Self-consistent capture numbers for two-dimensional islands: Ni on Ni(001)

Conventions. All densities are numbers per area. n₁ is the mean density of adatoms, N_j the density of islands with j ≥ 2 atoms, and F the number of atoms deposited per area and time. D is the diffusion coefficient of one adatom, so its mean square displacement in time t is 4Dt. I define the capture numbers by two rates:

– one island of size j gains adatoms by diffusion at the rate D σ_j n₁;
– dimers form at the rate D σ₁ n₁² per area.

Both σ₁ and σ_j are pure numbers. K₀ and K₁ are modified Bessel functions of the second kind.

Premises. Adatoms diffuse isotropically on a continuous plane. They do not evaporate. Islands are immobile discs of radius R_j, and every adatom that reaches an island edge or another adatom sticks for good. I count F over the full area, so the part covered by islands is not subtracted.

A dimer uses up two adatoms and an attachment uses up one. The mean density therefore obeys

dn₁/dt = F − 2Dσ₁n₁² − D n₁ Σ σ_j N_j.

I collect the losses in one length ξ:

dn₁/dt = F − D n₁/ξ², with 1/ξ² = 2σ₁n₁ + Σ σ_j N_j. (A)

The sum runs over j ≥ 2. An adatom is thus lost at the rate D/ξ². The capture numbers are still unknown, and the problems below supply them.

PROBLEM 1. One island in the medium

I place an absorbing disc of radius R in a medium that removes each adatom at the rate D/ξ², whatever its distance from the disc. What is the adatom profile around the disc, and what is its capture number for a given ξ?

Solution. The local density n(r,t) outside the disc obeys

∂n/∂t = D∇²n + F − D n/ξ².

Far away n equals n₁, which obeys (A). I subtract the two equations and write u = n₁ − n for the depletion:

∂u/∂t = D∇²u − D u/ξ².

The flux has dropped out. I now take the profile as quasi-static: R is held fixed and ∂u/∂t is set to zero. With circular symmetry this leaves

u″ + u′/r − u/ξ² = 0.

The solutions are I₀(r/ξ), which grows without bound, and K₀(r/ξ), which decays. Since u must vanish far away, K₀ remains. Perfect absorption means n(R) = 0, hence u(R) = n₁, and

n(r) = n₁ [1 − K₀(r/ξ)/K₀(R/ξ)].

From K₀′ = −K₁ the slope at the edge is

n′(R) = (n₁/ξ) K₁(R/ξ)/K₀(R/ξ).

The current into the disc is the perimeter times D n′(R). Setting 2πR D n′(R) = Dσn₁ gives

σ = 2π (R/ξ) K₁(R/ξ)/K₀(R/ξ). (B)

For later use I write z = R/ξ, ρ(z) = K₁(z)/K₀(z) and h(z) = zρ(z). Then σ = 2πh(z).

PROBLEM 2. Where the captured atoms come from

Which part of the deposited flux does the island collect, and what becomes of σ for very small and very large R/ξ?

Solution. I integrate ∇²u = u/ξ² over the plane outside the disc. The divergence theorem turns the left side into −2πR u′(R) = 2πR n′(R), because the outward normal of the region points towards the centre of the disc. Therefore

Dσn₁ = (D/ξ²) ∫ u d²r.

The right side is the loss to the medium that does not take place because the density is lowered near the island. What the island gains, its competitors forgo.

In the steady state (A) gives n₁ = Fξ²/D. The island then collects

Dσn₁ = F σξ²

atoms per time. It receives the flux that falls on an area σξ², which I call its capture area.

For z → 0 I use zK₁(z) → 1 and K₀(z) → ln(2/z) − γ, where γ is Euler's constant:

σ → 2π/[ln(2/z) − γ].

This tends to zero as ξ grows at fixed R. A single disc on an infinite plane without competitors thus has no nonzero quasi-static capture number, and the competitors behind ξ are needed to obtain one.

For z → ∞ the asymptotic series give K₁/K₀ → 1 + 1/(2z), so

σ → 2πR/ξ + π.

Divided by the perimeter, the leading term yields a current D n₁/ξ per edge length. In the steady state this equals Fξ: a straight edge collects from a strip of width ξ on the side considered.

The limits z → 0 and z → ∞ of (B) are plotted together with the full capture number, which depends on z = R/ξ alone. The logarithmic form merges with the full curve at small z, while the form 2πz + π comes closer to it as z grows. Where the two approximations cross, both lie clearly above the full result, so (B) itself is needed there.

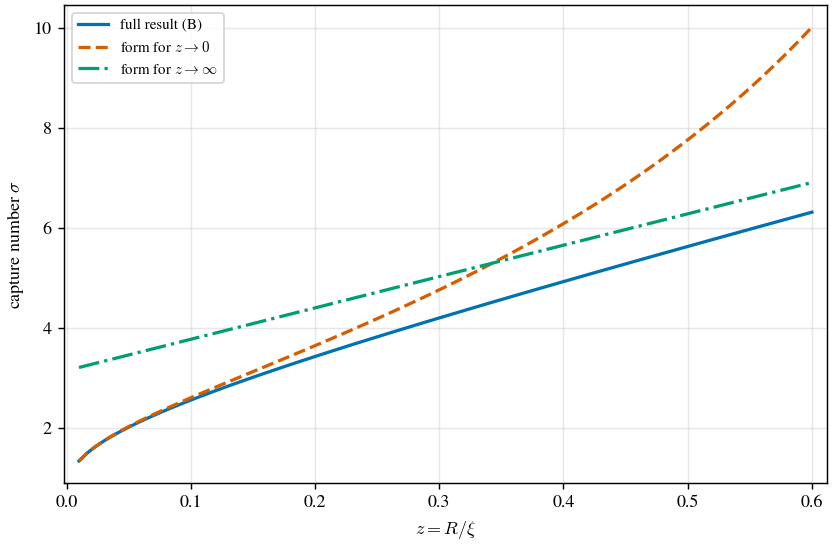

PROBLEM 3. Two adatoms that both move

Equation (B) was derived for a target at rest. Does it also hold for σ₁, where the target is an adatom? Does the factor 2 in (A) survive?

Solution. I follow pairs. Let g(r,t) be the density of ordered pairs of adatoms at separation r, counted per area for each member. Without correlations g = n₁². Three processes change g.

1. Relative motion. The displacements of the two adatoms are independent, so their mean squares add to 8Dt = 4(2D)t. The separation diffuses with 2D.

2. Deposition. An atom lands at distance r from an existing adatom. Either member can be the newcomer, which gives 2Fn₁.

3. Loss. Either member may be caught by a third partner, each at the rate D/ξ². Together this removes 2Dg/ξ².

Hence

∂g/∂t = 2D∇²g + 2Fn₁ − 2Dg/ξ².

The uncorrelated value is consistent with this, because (A) gives d(n₁²)/dt = 2n₁ dn₁/dt = 2Fn₁ − 2Dn₁²/ξ². For w = n₁² − g the quasi-static equation is

2D∇²w = 2Dw/ξ².

The factor 2 cancels, and the screening length is the same ξ as for an island at rest. Two adatoms bind when their separation reaches the contact distance R₁, so g(R₁) = 0 and

g(r) = n₁² [1 − K₀(r/ξ)/K₀(R₁/ξ)].

Ordered pairs reach contact at the rate 2πR₁ · 2D g′(R₁) = 2D n₁² · 2πh(R₁/ξ) per area. Each meeting has been counted twice, once for each order of its members. Dimers therefore form at the rate D n₁² · 2πh(R₁/ξ). Comparison with the definition gives

σ₁ = 2πh(R₁/ξ).

So (B) holds for adatoms too, with R₁ as the radius. The doubled diffusion coefficient is cancelled by the double count of pairs. The factor 2 in (A) has a separate origin, the two adatoms used up by each dimer, and it stays.

PROBLEM 4. Closing the loop

The capture numbers depend on ξ through (B), and ξ depends on them through (A). Is there a solution, is it unique, and how do I find it?

Solution. I use κ = 1/ξ and insert (B) into (A):

κ² = G(κ), G(κ) = 2π [2n₁ h(κR₁) + Σ N_j h(κR_j)]. (C)

First I hold n₁ > 0 and a finite list of N_j fixed. I need the logarithmic slope of h. The integral representation

K_ν(z) = ∫₀^∞ exp(−z cosh t) cosh(νt) dt

shows that ρ = K₁/K₀ is the mean of cosh t with the weight exp(−z cosh t). Two facts follow:

– ρ > 1, because cosh t > 1 for t > 0;
– ρ′ = −(mean of cosh²t − ρ²) < 0, because the bracket is a variance.

The Bessel relations K₀′ = −K₁ and K₁′ = −K₀ − K₁/z give ρ′ = ρ² − ρ/z − 1. Therefore

h′ = ρ + zρ′ = z(ρ² − 1) > 0.

The logarithmic slope is

d ln h/d ln z = 1 + zρ′/ρ = z(ρ − 1/ρ).

The first form is below 1 since ρ′ < 0. The second is above 0 since ρ > 1. So

0 < d ln h/d ln z < 1. (D)

The logarithmic slope of G is an average of such slopes with positive weights and obeys the same bounds. I now iterate

κ_new = √G(κ_old).

In the variable ln κ this map has a slope between 0 and 1/2. By the contraction theorem it has one fixed point and reaches it from every positive start. Each step cuts the error of ln ξ at least in half.

In steady growth n₁ is itself unknown. I then insert n₁ = F/(Dκ²) and divide (C) by κ²:

1 = 4πF h(κR₁)/(Dκ⁴) + 2π Σ N_j h(κR_j)/κ². (E)

By (D) the quotient h(κR)/κ falls with κ, and so do h/κ² and h/κ⁴. Since h(κR) > κR, the right side grows without bound for κ → 0. Since h(κR)/κ falls, it is bounded for large κ, and the right side tends to zero for κ → ∞. For F > 0 it crosses 1 once. The steady state has one ξ, one n₁ and one set of capture numbers.

PROBLEM 5. A test case with one island size

All islands have the same radius R and density N, and the adatom term in (A) is dropped. How does σ depend on the coverage θ = πR²N?

Solution. Equation (C) becomes κ² = 2πN h(κR). I multiply by R² and use z = κR:

z² = 2θ h(z) = 2θ z K₁(z)/K₀(z).

This can be solved for the coverage:

θ = z K₀(z)/[2K₁(z)], σ = 2πz K₁(z)/K₀(z). (F)

The two formulas give σ(θ) with z as parameter. Because θ = z/(2ρ) and ρ falls with z, the coverage rises steadily with z, and each θ belongs to one z. The density N has dropped out: at equal coverage, many small islands and few large ones have the same capture number per island.

Values from (F) for four chosen z:

z = R/ξ | θ | σ
0.1 | 0.0123 | 2.55
0.2 | 0.0367 | 3.42
0.4 | 0.102 | 4.93
0.8 | 0.262 | 7.66

By (D) the capture number rises with z, and by the monotonic θ(z) it also rises with coverage.

PROBLEM 6. Ni on Ni(001) at 250 K: the common length

Ni is deposited on Ni(001) at 250 K with a flux of 0.01 atoms per site and second. At one moment the surface carries this made-up census of islands:

atoms per island | islands per site
10 | 0.001
25 | 0.002
40 | 0.001

Find ξ, the adatom density and the capture numbers in the steady state.

Solution. I treat a model of this surface: a square net of sites on which an adatom hops to each of its four neighbours with the frequency

k = ν exp(−E/k_BT).

The model parameters are an assumed site spacing a = 0.25 nm, an assumed attempt frequency ν = 10¹³ s⁻¹, an assumed barrier E = 0.45 eV and an assumed contact distance R₁ = 1 a. The results below belong to this model.

Four directions with the frequency k each give a mean square displacement 4ka²t, hence D = ka². The numbers are

k = 8480 s⁻¹,
D = 5.30 × 10⁻¹² cm²/s.

An island of j atoms covers j sites, and the disc of equal area has R_j = a√(j/π). The three radii are 1.78, 2.82 and 3.57 site spacings. The islands together hold 0.100 monolayers.

I measure lengths in a and densities per site. F/D then turns into the ratio f of the flux per site to k, here f = 1.18 × 10⁻⁶. With y = κa, equation (E) multiplied by y² reads

y² = 2π [2(f/y²) h(y) + Σ c_j h(y√(j/π))],

where c_j is the number of islands per site. Its one positive root is y = 0.140. From it follow

ξ = 7.15 a = 1.79 nm,
n₁ = f/y² = 6.03 × 10⁻⁵ per site = 9.64 × 10¹⁰ cm⁻².

Equation (B) then yields the capture numbers:

target | R/ξ | σ
adatom | 0.140 | 2.92
10 atoms | 0.250 | 3.81
25 atoms | 0.395 | 4.89
40 atoms | 0.499 | 5.62

As a check I put them back into (A). The sum 2σ₁n₁ + Σσ_jN_j, taken per site, is 0.019563, and y² is 0.019563.

I also test the iteration of Problem 4. I hold n₁ at the value just found and start from the deliberately poor guess ξ = a:

step | ξ/a
0 | 1
1 | 3.50
2 | 5.70
3 | 6.69
4 | 7.01
5 | 7.11
6 | 7.14

The sequence approaches the root, as the contraction bound requires.

The weight of the adatom term shows when I leave it out of (A) and solve again with the islands alone. This gives ξ = 7.24 a in place of 7.15 a. The length grows because a group of competitors is missing.

PROBLEM 7. Ni on Ni(001) at 250 K: who receives the flux

How fast does each kind of island in Problem 6 grow by diffusion, and which share of the deposited atoms goes into new dimers?

Solution. By Problem 2 an island of size j collects from the area σ_jξ² and gains Dσ_jn₁ = Fσ_jξ² atoms per time. The share of its whole class in the flux is σ_jN_jξ². The share that goes into dimers is 2σ₁n₁ξ².

island size | capture area in sites | gain in atoms per second | share of flux in percent
10 | 195 | 1.95 | 19.5
25 | 250 | 2.50 | 50.0
40 | 287 | 2.87 | 28.7

New dimers take 1.80 percent of the flux. They form at the rate Dσ₁n₁², which is 8.99 × 10⁻⁵ per site and second.

The four shares add up to one. This is equation (A) multiplied by ξ²:

2σ₁n₁ξ² + Σ σ_jN_jξ² = 1.

Self-consistency thus has a geometric meaning. The capture areas, weighted with the densities of their owners, fill the surface once. With an arbitrary ξ in (B) they would leave part of the flux unassigned or assign part of it twice.

The classes of 10 and 40 atoms have equal densities, so their shares compare single islands. The larger island gains faster by the factor σ_large/σ_small = 1.47. By (D) this factor must lie between 1 and the ratio of the radii, which is 2. An island with a longer edge collects more, but less than in proportion to that edge, because σ/R falls with R at fixed ξ.

The result for the model of Ni on Ni(001) is therefore one length, ξ = 1.79 nm, shared by all targets. Together with the radii it fixes every capture number through

σ_j = 2π (R_j/ξ) K₁(R_j/ξ)/K₀(R_j/ξ), 1/ξ² = 2σ₁n₁ + Σ σ_jN_j.